MARGIN COMMENTS ON THE LARGEST BOW AT WHICH A PATTERNED WAFER PAIR CAN BOND FULLY

The statement under comment

Two identical wafers have radius R, thickness h, Young's modulus E and Poisson's ratio ν. One is flat, the other is a shallow spherical cap with bow δ. Shallow etching leaves the fraction f of the facing area in contact. W is the work of adhesion. If no outside work is supplied, full bonding requires

δ ≤ δ*,  δ* = R² √[6(1−ν) f W / (E h³)].

Comment 1. The premises

(a) Both wafers are thin, linearly elastic plates with 0 ≤ ν < 1/2, stress-free in their starting shapes. Slopes are small, and the energy is that of bending; comment 8 adds the stretching of the mid-surfaces.
(b) Weight, gas pressure, clamps and applied loads are absent. The temperature is constant and the wafers start at rest.
(c) The etched pattern is fine and uniform, so every region much larger than one pattern cell has the contact fraction f. Etched areas do not touch, and local deformation of the raised areas is left out.
(d) The etch depth is set to zero in the bending stiffness. Comment 7 gives the bracket for a finite depth.
(e) Adhesion is reversible: joining a true contact area S releases W S, and separating it costs W S.

W counts both faces together. If γ is half the energy needed to separate unit contact area, then W = 2γ, and the 6 under the root becomes 12 when γ is used.

Comment 2. From bow to curvature

The bow δ is the height difference between the centre and the rim plane of the free wafer's mid-surface. For a sphere of radius ρ, Pythagoras gives R² = 2ρδ − δ². The curvature κ₀ = 1/ρ is therefore

κ₀ = 2δ/(R² + δ²).

For a shallow cap, δ² is dropped against R²:

κ₀ = 2δ/R².

The factor 2 enters the energy squared, so a bow defined in another way has to be converted before it is used. Take curvature as positive when the centre lies below the rim. With the bowed wafer on top and touching the flat one at its centre, the starting gap is κ₀r²/2 at distance r from the centre.

Comment 3. Why the factor is 1−ν and not 1−ν²

Let k be the elastic curvature of a plate, meaning its actual curvature minus its stress-free curvature. It is a symmetric tensor with components k₁₁, k₂₂ and k₁₂. At height z above the mid-surface the bending strain is −zk. The faces are free of normal stress, so the layer is in plane stress. Integrating its energy density from −h/2 to h/2 gives the bending energy per area

Q(k) = (D/2)[k₁₁² + k₂₂² + 2ν k₁₁k₂₂ + 2(1−ν)k₁₂²],
D = E h³/[12(1−ν²)].

A spherical change of curvature has k₁₁ = k₂₂ = κ and k₁₂ = 0. With I the unit tensor in the plane,

Q(κI) = D(1+ν)κ² = E h³κ²/[12(1−ν)].

The factor 1+ν cancels against 1−ν² = (1−ν)(1+ν). What remains is the biaxial modulus E/(1−ν). The stiffness D alone belongs to bending about one axis with the other curvature held at zero.

Comment 4. How the two wafers share the bending

Both wafers are free to bend, so the pair takes the common shape of least energy. Let K₁ and K₂ be the actual curvature tensors of the upper and lower wafer. Their elastic curvatures are

k₁ = K₁ − κ₀I,  k₂ = K₂.

Q is a quadratic form, so its cross terms cancel in

Q(k₁) + Q(k₂) = ½Q(k₁ + k₂) + ½Q(k₁ − k₂).

When the faces have closed, K₁ = K₂ in thin-plate order, and therefore k₁ − k₂ = −κ₀I. The last term is fixed. The first cannot be negative, since Q is positive definite, and it vanishes when k₁ = −k₂. Together these conditions give

k₁ = −(κ₀/2)I,  k₂ = +(κ₀/2)I,  K₁ = K₂ = (κ₀/2)I.

The common shape is spherical with half the starting curvature, so the bonded pair has the bow δ/2. This is the minimum over all common shapes, because no spherical form was assumed for them. The stored energy per wafer area is

u = ½Q(κ₀I) = E h³κ₀²/[24(1−ν)].

Flattening the bowed wafer against a rigid flat body would store Q(κ₀I), which is twice as much. The bow limit would then be smaller by the factor 1/√2.

Comment 5. Does it matter whether the faces slide?

The minimum in comment 4 was found without any condition on tangential motion. Whether locked faces would store more energy follows from the strains of the two facing surfaces.

The upper wafer meets the interface at z = −h/2 from its own mid-surface, the lower one at z = +h/2. With strain −zk, the facing strains are

upper: −(−h/2)(−κ₀/2) = −hκ₀/4,
lower: −(h/2)(κ₀/2) = −hκ₀/4.

They are equal. Points paired at equal lengths along the stress-free facing surfaces therefore remain paired, and no tangential traction is needed. A locked interface with this pairing removes some competing states but keeps the state of least energy. The stored energy u is then the same for sliding and for locked faces within bending theory.

Comment 6. The energy balance, and where f belongs

Take the unstressed wafers, touching at one point, as the state of zero energy. After full closure the stored elastic energy is πR²u. The true contact area is fπR², so adhesion has released fWπR². The total energy of the closed pair is

Π = πR²(u − fW).

At constant temperature and without outside work, a system that starts at rest cannot end with a higher free energy. Full bonding thus requires Π ≤ 0, or u ≤ fW. The plates bend over their whole area, whereas adhesion acts on the fraction f. This is why f multiplies W and leaves u unchanged.

Insert κ₀ = 2δ/R² into u:

u = E h³ · 4δ²/[24(1−ν)R⁴] = E h³δ²/[6(1−ν)R⁴].

The condition u ≤ fW becomes

δ² ≤ 6(1−ν) f W R⁴/(E h³).

Taking the positive root gives the stated limit:

δ* = R² √[6(1−ν) f W/(E h³)].

At δ = δ* the closed and the separated pair have equal energy, and below it the closed pair has less. The area cancels from u ≤ fW, so the limit on curvature does not depend on R. The factor R² in δ* comes from the conversion of curvature into bow.

The sign of κ₀ does not enter u. The balance is therefore the same whether the bowed wafer first touches at its centre or at its rim. If both wafers are bowed, with curvatures κ₁ and κ₂ in the same sign convention, k₁ − k₂ = −(κ₁ − κ₂)I after closure. The difference κ₁ − κ₂ then takes the place of κ₀.

Comment 7. What “shallow” does to the stiffness

Suppose one wafer is etched to the depth d < h over part of its face, and let δ be its bow after etching. For a prescribed bent shape, taking material away cannot raise the minimum elastic energy. The etched wafer is thus no stiffer than a plate of thickness h and no softer than a plate of thickness h−d. Relative to the full plate, the lower bound on its stiffness is

λ = (1 − d/h)³.

If the upper wafer has the energy λQ, completing the square with k₂ = k₁ + κ₀I gives

λQ(k₁) + Q(k₂) = (1+λ) Q(k₁ + κ₀I/(1+λ)) + [λ/(1+λ)] Q(κ₀I).

The first term vanishes at the minimum. The stored energy is then λQ(κ₀I)/(1+λ), against Q(κ₀I)/2 for equal stiffness. The energy of the etched pair lies between these two values. With fW unchanged, its bow limit lies between

δ* and δ* √[(1+λ)/(2λ)].

As d/h tends to zero both ends meet at δ*. To first order in d/h, the upper end is δ*(1 + 3d/(4h)).

Comment 8. The stretching left out of the bending energy

By Gauss's theorem, a surface cannot change its Gaussian curvature without stretching. Within shallow-plate theory the size of this term can be derived.

Let the Gaussian curvature of a wafer change uniformly by G. The in-plane stresses must satisfy equilibrium, vanish radially at the free rim, and obey the compatibility condition ∇²(σᵣ + σ_θ) = −EG. The solution that is regular at the centre is

σᵣ = EG(R² − r²)/16,
σ_θ = EG(R² − 3r²)/16.

Indeed (rσᵣ)′ = σ_θ, and the Laplacian of the sum is −EG. The stretching energy per area is (h/2E)(σᵣ² + σ_θ² − 2νσᵣσ_θ). Put x = r²/R², which is uniformly weighted by area between 0 and 1. The averages needed are

⟨(1−x)²⟩ = 1/3,  ⟨(1−3x)²⟩ = 1,  ⟨(1−x)(1−3x)⟩ = 0.

The mean stretching energy per area of one wafer is therefore

(2h/3E)(EGR²/16)².

In the common shape of comment 4, the upper wafer has G = κ₀²/4 − κ₀² = −3κ₀²/4 and the lower one has G = κ₀²/4. With κ₀ = 2δ/R², the values of EGR²/16 are −3Eδ²/(16R²) and Eδ²/(16R²). Their squares add to 10[Eδ²/(16R²)]², so the pair stores, per wafer area,

(20h/3E)[Eδ²/(16R²)]².

Divided by the bending energy u, this gives

η = (5/32)(1−ν)(δ/h)².

The minimum bending energy is a lower bound to the full energy, because stretching energy is not negative. The spherical shape with relaxed in-plane stresses is an admissible state when the faces can slide until closure is complete. The full minimum per area then lies between u and u(1+η). Locking the faces earlier removes admissible states and cannot lower the minimum. The condition δ ≤ δ* thus remains necessary when stretching is included.

Comment 9. Permitted by energy is not the same as reached by the front

The balance compares two end states. A bond that starts at the centre also has to pass through partly closed states. Let it be closed for r < a, and set s = a²/R². The argument of comment 4 applies here too: the sum k₁ + k₂ can vanish everywhere, and the remaining energy per area is ½Q(k₁ − k₂).

Let g(r) be the gap outside the closed disc and θ = g′ its slope. The principal components of k₁ − k₂ are

kᵣ = θ′ − κ₀,  k_θ = θ/r − κ₀.

Making the energy stationary gives [r(kᵣ + νk_θ)]′ = k_θ + νkᵣ. After the terms in κ₀ and ν cancel, this is

rθ″ + θ′ − θ/r = 0,

with solutions r and 1/r. The slope must be continuous at the front, so θ(a) = 0 and

θ = A(r − a²/r).

The rim is free of bending moment, so kᵣ + νk_θ = 0 at r = R. This fixes

A = κ₀(1+ν)/[1+ν+(1−ν)s].

Since A > 0, the gap opens outward and the wafers do not penetrate each other. Integrating the energy over the annulus and adding πa²u for the closed disc gives

U(s) = πR² D κ₀² (1+ν)s/[1+ν+(1−ν)s].

At s = 1 the denominator is 2, and U = πR²u as in comment 6. The elastic energy needed per unit of newly closed area is

dU/d(πR²s) = D κ₀² (1+ν)²/[1+ν+(1−ν)s]² = D A².

It falls as the front moves outward. At the centre it is Dκ₀², while its average over the whole wafer is u = Dκ₀²(1+ν)/2. The first closed area is thus the most expensive. The front advances if DA² < fW and retreats if DA² > fW.

Write b = δ/δ*, so that fW = Dκ₀²(1+ν)/(2b²). The front is balanced at

s_c = [(1+ν)/(1−ν)] [b√(2/(1+ν)) − 1].

Because DA² decreases with s, this balance is unstable. Three ranges follow for a bond started at the centre.

- For b < √[(1+ν)/2], s_c is negative. The front advances from the first point of contact to the rim without help.
- For √[(1+ν)/2] < b < 1, the closed pair has the lower energy, but a barrier lies before it. Outside work must first close a disc with s > s_c; the front then runs to the rim.
- For 1 < b < √[2/(1+ν)], the closed pair has more energy than the separated one. If outside work has closed it, an axisymmetric front at the rim still does not retreat, since there DA² < fW.

This fixes the meaning of δ*. It is the largest bow at which the energy of full closure is covered by adhesion. It is a necessary limit for bonding without outside work, and the smaller bow δ*√[(1+ν)/2] is the limit for unaided closure from the centre.

Why does a bond started at the centre need a smaller bow than δ* to close unaided? The total energy U(s) − πR²s fW, divided by πR²fW, is plotted against the closed fraction s for ν = 1/4, at the three values of b that bound the ranges above. At b = 1 it returns to zero at full closure only after passing a barrier, whereas at b = √[(1+ν)/2] it falls all the way from the first contact to the rim, and at b = √[2/(1+ν)] it rises all the way.

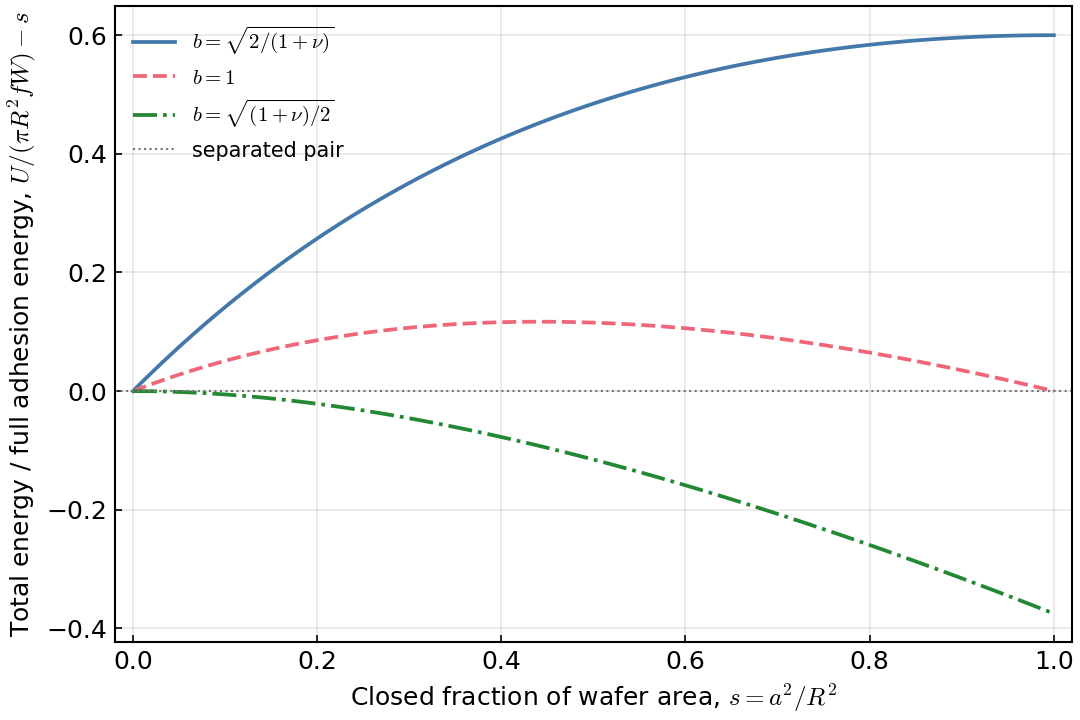

Comment 10. Using the result for a silicon crystal

Silicon is cubic, and its compiled elastic constants (Oses 2018) give 2C₄₄ = 159 GPa but C₁₁ − C₁₂ = 102 GPa. Elastic isotropy would require the two to be equal, so E and ν depend on direction. For wafers with (001) faces the result needs one combination of elastic constants, because u contains Q for the spherical change κ₀I alone. The sharing argument of comment 4 holds for any positive definite quadratic form.

Stretch a (001) layer by ε in both in-plane directions. Zero normal stress requires C₁₁ε₃₃ + 2C₁₂ε = 0, hence ε₃₃ = −2C₁₂ε/C₁₁. The in-plane stress is (C₁₁ + C₁₂)ε + C₁₂ε₃₃ = Mε, with

M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

M takes the place of E/(1−ν), and the limit reads

δ* = R² √[6 f W/(M h³)].

Comment 11. Numerical illustration

Take two silicon wafers of 100 mm diameter and 2 mm thickness, with assumed (001) faces. R is half the diameter, 50 mm. The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) give M = 180 GPa. The contact fraction f = 0.5 and the work of adhesion W = 0.1 J/m² are assumed, so the bow found is that of the model.

Adhesion supplies fW = 0.0500 J/m² of wafer area. The limit is

δ* = 36.1 µm.

The bowed wafer then has a radius of curvature of 34.7 m, and the closed pair keeps a bow of 18.0 µm.

The corrections can be evaluated at this bow. The ratio δ*²/R² dropped in comment 2 is 5.2 × 10⁻⁷. For an assumed etch depth of 500 nm, the upper end of the bracket in comment 7 lies 0.019 percent above δ*. For an isotropic model wafer with E/(1−ν) = M and ν ≥ 0, the stretching ratio η of comment 8 is at most 5.1 × 10⁻⁵.